ECCENTRICITY PENALTY ON A THIN CIRCULAR SPREADER

Conventions
- Plate: radius b, thickness t, conductivity k, insulated edge. Its temperature is taken as constant across the thickness.
- θ = plate temperature minus air temperature, in steady state.
- Source: total power P, spread uniformly over a round footprint of radius a. The footprint's centre lies at distance r₀ from the plate's centre, and r₀ + a < b.
- R = (mean of θ over the footprint)/P.
- Scaled quantities: s = r₀/b, α = a/b. Positions in units of b are complex numbers z, w with |z|, |w| ≤ 1. A star means complex conjugate.
- ln is the natural logarithm.

PROBLEM 1. Heat balance

The plate loses heat to air with coefficient h per unit plate area, both faces counted together. Find the mean of θ. Then state the balance for uniform removal and split R into two parts.

Solution

Let p be the source power per area. Conduction into a plate element plus source power equals removal:

  kt ∇²θ + p = hθ.

Integrate over the plate. The insulated edge makes the conduction term vanish, so P = h ∫θ dA. Hence the plate mean is

  θₘ = P/(πb²h),

wherever the source sits.

Uniform removal replaces the local loss hθ by its plate mean hθₘ = P/(πb²):

  kt ∇²θ + p = P/(πb²).

This equation fixes θ up to a constant. The constant is set by keeping the mean θₘ. Write θ = θₘ + ψ, with ψ of zero plate mean. Then

  R = 1/(πb²h) + Rₛ, Rₛ = (footprint mean of ψ)/P.

The first part does not depend on r₀. The eccentricity penalty under uniform removal is therefore Rₛ(s) − Rₛ(0).

PROBLEM 2. Field of a point source

Put all the power at the point w, with |w| < 1. Show that ψ = P G(z,w)/(2πkt), where

  G = −ln|z − w| − ln|1 − zw*| + (|z|² + |w|²)/2 − 3/4.

Solution

In scaled coordinates the balance reads ∇²G = 2 − 2πδ(z − w). Three conditions must hold.

(i) Balance. −ln|z − w| gives −2πδ(z − w). The second logarithm is harmonic in the plate, since 1 − zw* has no zero there. |z|²/2 gives 2. The sum is correct.

(ii) Edge. With ρ = |z|,

  ρ ∂/∂ρ ln|z − w| = Re[z/(z − w)],
  ρ ∂/∂ρ ln|1 − zw*| = −Re[zw*/(1 − zw*)].

At ρ = 1, zz* = 1 turns the second into −Re[w*/(z* − w*)] = −Re[w/(z − w)]. The two add up to Re[(z − w)/(z − w)] = 1. The quadratic term contributes ρ² = 1 to ρ ∂G/∂ρ. So ρ ∂G/∂ρ = −1 + 1 = 0, and no heat crosses the edge.

(iii) Zero mean. The average of ln|z − w| over the circle |z| = ρ is ln max(ρ, |w|), by the mean-value theorem for harmonic functions. The plate mean of −ln|z − w| is then

  −∫₀¹ 2ρ ln max(ρ, |w|) dρ = (1 − |w|²)/2.

The mean of ln|1 − zw*| is its value at z = 0, which is 0. The mean of |z|²/2 is 1/4. Total:

  (1 − |w|²)/2 + 1/4 + |w|²/2 − 3/4 = 0.

Uniqueness: the difference d of two solutions is harmonic with zero edge slope. Thus ∫|∇d|² dA = 0 and d is constant. Zero mean makes it 0.

PROBLEM 3. Round source of finite size

Find Rₛ(s) for the uniform footprint of radius a.

Solution

Each source point w contributes in proportion to its share of the power, and the temperature is averaged over z. So 2πkt Rₛ is the average of G with z and w both running over the footprint. Take the terms in turn.

(i) −ln|z − w|. At distance d from the footprint's centre, in units of b, the average over w is

  −∫₀^α (2x/α²) ln max(x, d) dx = −ln α + (1 − d²/α²)/2.

The footprint mean of d² is α²/2, which leaves −ln α + 1/4. This holds at every source position.

(ii) −ln|1 − zw*|. This is harmonic in z for fixed w, and in w for fixed z, while both stay inside the plate. Two uses of the mean-value theorem replace z and w by the footprint's centre. The result is −ln(1 − s²), with no term in α.

(iii) (|z|² + |w|²)/2. The footprint mean of |z|² is s² + α²/2, and likewise for |w|². The result is s² + α²/2.

(iv) The constant −3/4.

Sum:

  Rₛ(s) = [ln(b/a) − 1/2 + a²/(2b²) + s² − ln(1 − s²)]/(2πkt).

Check: for s = 0 and a → b the bracket tends to 0. Uniform heating then balances uniform removal at every point, and the plate is isothermal.

PROBLEM 4. The penalty

Find the rise in resistance when the source moves from the centre to r₀. How does it start, and how does it depend on the source size?

Solution

Subtract Rₛ(0):

  ΔR = Rₛ(s) − Rₛ(0) = [s² − ln(1 − s²)]/(2πkt), s = r₀/b.

The source radius has cancelled. For the footprint-mean temperature, the result holds for every uniform round source with r₀ + a < b.

The derivative of the bracket is 2s + 2s/(1 − s²), positive for 0 < s < 1, so the penalty grows with each outward step.

For small s, −ln(1 − s²) = s² + s⁴/2 + … . The quadratic term and the logarithm then contribute s² each, and to leading order

  ΔR ≈ s²/(πkt) = r₀²/(πb²kt).

How far from the centre can the leading order stand in for the full penalty? The plot shows both as 2πkt ΔR against s, under uniform removal; in this scaling no plate parameter remains, and each s applies to sources with s + α < 1. The curves run together near the centre, but the leading order falls short by 7.0 percent at s = 0.50 and by 19 percent at s = 0.75.

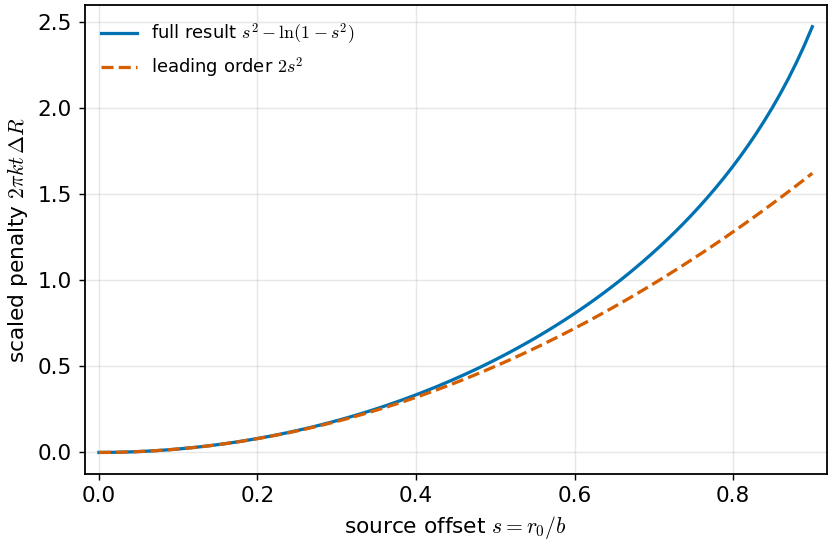

PROBLEM 5. Removal that follows the local temperature

Restore the local loss hθ of Problem 1, with constant h. Find the penalty ΔRₕ and recover ΔR as h → 0.

Solution

Let m² = hb²/(kt). For a point source write θ = P g/(2πkt). Then

  ∇²g − m²g = −2πδ(z − w).

Iₙ and Kₙ are the modified Bessel functions. A particular solution is K₀(m|z − w|). With |w| = s, |z| = ρ > s and φ the angle between z and w, the addition theorem gives

  K₀(m|z − w|) = I₀(ms)K₀(mρ) + 2 Σ Iₙ(ms)Kₙ(mρ) cos nφ, n = 1, 2, …

Add a regular solution that cancels the edge slope:

  C₀ I₀(ms)I₀(mρ) + 2 Σ Cₙ Iₙ(ms)Iₙ(mρ) cos nφ, Cₙ = −Kₙ′(m)/Iₙ′(m).

The Bessel recurrences turn the coefficients into

  C₀ = K₁(m)/I₁(m),
  Cₙ = [Kₙ₋₁(m) + Kₙ₊₁(m)]/[Iₙ₋₁(m) + Iₙ₊₁(m)] for n ≥ 1.

Now average over the footprint. The K₀ part depends on the distance |z − w| alone, so its average is the same at each source position and cancels in the penalty.

The regular part u obeys ∇²u = m²u in z and in w. Its average over a circle of scaled radius x is I₀(mx) times its value at the circle's centre. Its average over the footprint is therefore f times the value at the footprint's centre, with

  f = (2/α²) ∫₀^α I₀(mx) x dx = 2I₁(mα)/(mα).

Averaging over z and over w gives f². Subtract the centred case, where I₀(0) = 1 and Iₙ(0) = 0 for n ≥ 1:

  ΔRₕ = f² { C₀[I₀(ms)² − 1] + 2 Σ Cₙ Iₙ(ms)² }/(2πkt).

Limit h → 0, that is m → 0:
- To leading order C₀ is 2/m² and I₀(ms)² − 1 is m²s²/2. Their product tends to s².
- 2Cₙ Iₙ(ms)² → s²ⁿ/n. The sum over n is −ln(1 − s²).
- f → 1.

So ΔRₕ → [s² − ln(1 − s²)]/(2πkt) = ΔR. This second route does not use the function G of Problem 2.

PROBLEM 6. Off-centre die on a round plate in still air

A model plate stands for a round copper plate in still air. Its conductivity k = 400 W/(m K) and its loss coefficient h = 10 W/(m² K), both faces together, are assumed. Given: b = 40 mm, t = 1 mm, a die footprint of radius a = 4 mm taken as round and uniformly heated, and P = 3 W.

(a) Find the penalty at r₀ = 10, 20 and 30 mm with uniform removal, and compare it with the local loss hθ.
(b) Put the middle case in proportion to the whole resistance.
(c) How far off centre may the die sit if its mean footprint temperature may rise by 0.3 K over the centred case?

Solution

(a) The common factor is 1/(2πkt) = 0.398 K/W. The film parameter is m² = hb²/(kt) = 0.0400.

r₀ = 10 mm, s = 0.250:
  ΔR = 0.0505 K/W; extra rise PΔR = 0.152 K; with local loss ΔRₕ = 0.0496 K/W.

r₀ = 20 mm, s = 0.500:
  ΔR = 0.214 K/W; extra rise PΔR = 0.642 K; with local loss ΔRₕ = 0.210 K/W.

r₀ = 30 mm, s = 0.750:
  ΔR = 0.553 K/W; extra rise PΔR = 1.66 K; with local loss ΔRₕ = 0.546 K/W.

In all three cases uniform removal gives the larger penalty. The local loss lowers it by 1.9, 1.7 and 1.2 percent, in the order listed.

(b) With uniform removal, the parts at r₀ = 20 mm are:
  plate mean to air, 1/(πb²h): 19.9 K/W
  centred spreading, Rₛ(0): 0.719 K/W
  eccentricity penalty, ΔR: 0.214 K/W
  total R: 20.8 K/W

The penalty is 1.0 percent of the total and 30 percent of the centred spreading part. In this model, moving the die back to the centre removes the penalty and leaves the resistance from plate mean to air unchanged.

(c) Set PΔR equal to the allowance ΔT:

  s² − ln(1 − s²) = 2πkt ΔT/P = 0.251.

The left side grows with s, so there is one root: s = 0.349, or r₀ = 14.0 mm. The footprint then lies wholly on the plate, as the formula requires. Any smaller offset meets the allowance under uniform removal.